# Flux-weighted and density-weighted speeds of sputtered atoms

**Result.** Let $M$ be the atomic mass, $U$ the surface binding energy and $v_b=\sqrt{2U/M}$ the speed at which the kinetic energy equals $U$. For sputtered atoms that obey the Thompson energy law, the flux per unit speed and the number density per unit speed are

$$J_v\propto\frac{v^3}{(v^2+v_b^2)^3},\qquad n_v\propto\frac{v^2}{(v^2+v_b^2)^3}.$$

The first peaks at $v_b$, the second at $v_b/\sqrt2$.

**Premises.** Emission is steady, the direction of flight is fixed, and the atoms do not collide. The Thompson law $J_E\propto E/(E+U)^3$ gives the flux per unit energy and is used for all $E>0$, without an upper cutoff. A subscript $v$ or $E$ means "per unit speed" or "per unit energy".

## Comment 1, on "$v^3$"

The energy law has one power of $E$, hence two powers of $v$. The third comes from the change of variable: $J_v=J_E\,dE/dv$ with $E=Mv^2/2$ and $dE/dv=Mv$. Thus

$$\frac{E}{(E+U)^3}\,\frac{dE}{dv}=\frac{4}{M}\,\frac{v^3}{(v^2+v_b^2)^3}.$$

## Comment 2, on "number density"

Take a slice of length $\ell$ along the flight direction. An atom of speed $v$ stays in it for a time $\ell/v$. In the steady state, the number present equals the arrival rate times this time, so the density is $n_v=J_v/v$. Slow atoms gain weight because they stay longer.

## Comment 3, on "peaks"

With $u=v/v_b$, write the two laws as

$$\Phi(u)=\frac{u^3}{(1+u^2)^3},\qquad N(u)=\frac{\Phi(u)}{u}=\frac{u^2}{(1+u^2)^3}.$$

Their derivatives are

$$\Phi'=\frac{3u^2(1-u^2)}{(1+u^2)^4},\qquad N'=\frac{2u(1-2u^2)}{(1+u^2)^4}.$$

Each derivative changes sign once for $u>0$, from plus to minus: $\Phi'$ at $u=1$ and $N'$ at $u=1/\sqrt2$. Each point is therefore the single global maximum of its law.

Between the two marked peaks the flux curve still rises while the density curve already falls. The plot shows $\Phi$ and $N$ against $u=v/v_b$, each divided by its own maximum; in this scaled form the curves do not depend on $M$ or $U$.

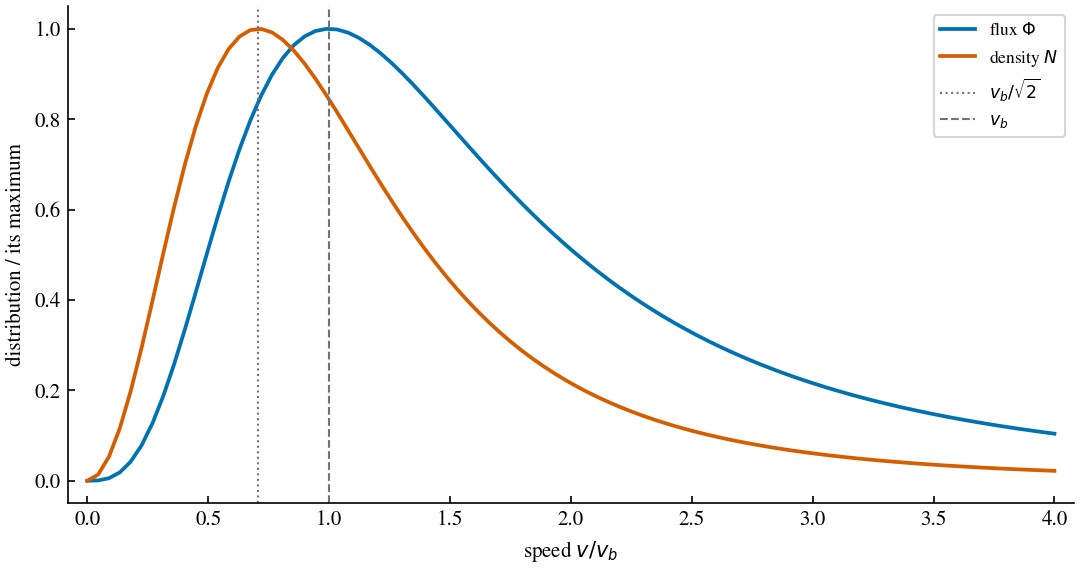

For Ag atoms, take the mass as 107.87 amu and an assumed binding energy $U$ of 3 eV. The model then gives a flux peak at 2320 m/s and a density peak at 1640 m/s.

## Comment 4, the smallest model: two speeds

Let the beam contain two speeds, $v_1=v_b/\sqrt2$ and $v_2=v_b$, with arrival rates in the ratio $\Phi(1/\sqrt2):\Phi(1)$. These rates represent two speed intervals of equal, small width. Since $\Phi(1/\sqrt2)=2\sqrt2/27$ and $\Phi(1)=1/8$,

$$\frac{J_2}{J_1}=\frac{27}{16\sqrt2},\qquad \frac{n_2}{n_1}=\frac{J_2}{J_1}\,\frac{v_1}{v_2}=\frac{27}{32}.$$

The first ratio is 1.19 and the second is 0.844. The fast atoms lead in the flux and the slow atoms lead in the density, although both statements describe the same beam.

| Two-speed Ag model | slow | fast |
|---|---|---|
| speed (m/s) | 1640 | 2320 |
| share of flux (%) | 45.6 | 54.4 |
| share of density (%) | 54.2 | 45.8 |

## Comment 5, the model against the general statement

The order reverses for any two speeds $u_1<u_2$ in the interval $1/\sqrt2\le u\le1$. By Comment 3, $\Phi$ rises strictly across this interval while $N$ falls strictly. If both speeds lie below $1/\sqrt2$, both laws favour the faster one; if both lie above $1$, both favour the slower one. The two-speed model uses the end points of the reversal interval, which are the two peaks.

Two speeds fix a ranking. That the end points are maxima over all speeds follows from the signs of $\Phi'$ and $N'$.

## Comment 6, on "the Thompson peak is at $U/2$"

The flux per unit energy peaks at $E=U/2$, where the speed is $v_b/\sqrt2$. This does not contradict the flux peak at $v_b$, since a change of variable multiplies the distribution by a factor that depends on $v$. Dividing $J_v$ by $dE/dv=Mv$ gives $J_E$; dividing it by $v$ gives $n_v$. As functions of $v$, these two are proportional and share their peak.

The density per unit energy is $n_E=J_E/v\propto E^{1/2}/(E+U)^3$. Setting its logarithmic derivative to zero gives $1/(2E)=3/(E+U)$, hence $E=U/5$.

| Distribution | energy at the peak | speed at the peak |
|---|---|---|
| $J_v$ | $U$ | $v_b$ |
| $n_v$ | $U/2$ | $v_b/\sqrt2$ |
| $J_E$ | $U/2$ | $v_b/\sqrt2$ |
| $n_E$ | $U/5$ | $v_b/\sqrt5$ |

## Comment 7, on "speeds" as averages

The integrals of $N$, $\Phi$ and $u\Phi$ over $0<u<\infty$ are $\pi/16$, $1/4$ and $3\pi/16$. Since $uN=\Phi$, the mean speeds are

$$\langle v\rangle_n=\frac{4}{\pi}\,v_b,\qquad \langle v\rangle_J=\frac{3\pi}{4}\,v_b.$$

For the Ag model they are 2950 m/s and 5460 m/s. Both exceed $v_b$. In the two-speed model the corresponding means are 1950 m/s and 2010 m/s, both below $v_b$, because that model has no atoms faster than $v_b$. It keeps the order of the two means but not their values.

## Comment 8, on "post-ionised"

Whether the ions follow $n_v$ or $J_v$ depends on how the atoms are ionised. Assume that ionisation leaves the speed unchanged and that all ions are detected with equal probability.

*Short laser pulse.* If the atoms hardly move during the pulse and each atom in the laser volume has the same ionisation probability, the ions sample the atoms present. Their speed law is $n_v$.

*Continuous ioniser.* Let an atom be ionised at a constant rate $\kappa$ while it crosses a length $\ell$. It is ionised with probability $1-e^{-\kappa\ell/v}$, so the ion rate per unit speed is

$$I_v\propto J_v\left(1-e^{-\kappa\ell/v}\right).$$

For $\kappa\ell/v\to0$ this becomes $\kappa\ell J_v/v=\kappa\ell n_v$, the density law. For $\kappa\ell/v\to\infty$ it becomes $J_v$, the flux law.

The two-speed model shows the change-over. With $x=\kappa\ell/v_b$, both speeds give equal ion rates when

$$r(x)=\frac{1-e^{-\sqrt2\,x}}{1-e^{-x}}=\frac{27}{16\sqrt2}.$$

Here $r$ falls from $\sqrt2$ at $x\to0$ to $1$ at $x\to\infty$. To see that it falls throughout, put $h(z)=z/(e^z-1)$; then $x\,r'/r=h(\sqrt2\,x)-h(x)$. The sign of $h'$ is that of $e^z-1-ze^z$, which vanishes at $z=0$ and has derivative $-ze^z<0$. Hence $h$ decreases and $r'<0$.

The right-hand side lies between $1$ and $\sqrt2$, so there is one root, $x=$ 1.03. Below it the slow atoms give more ions, as in the density; above it the fast atoms do, as in the flux. At the root the fast atoms are ionised with probability 0.642 and the slow atoms with probability 0.766.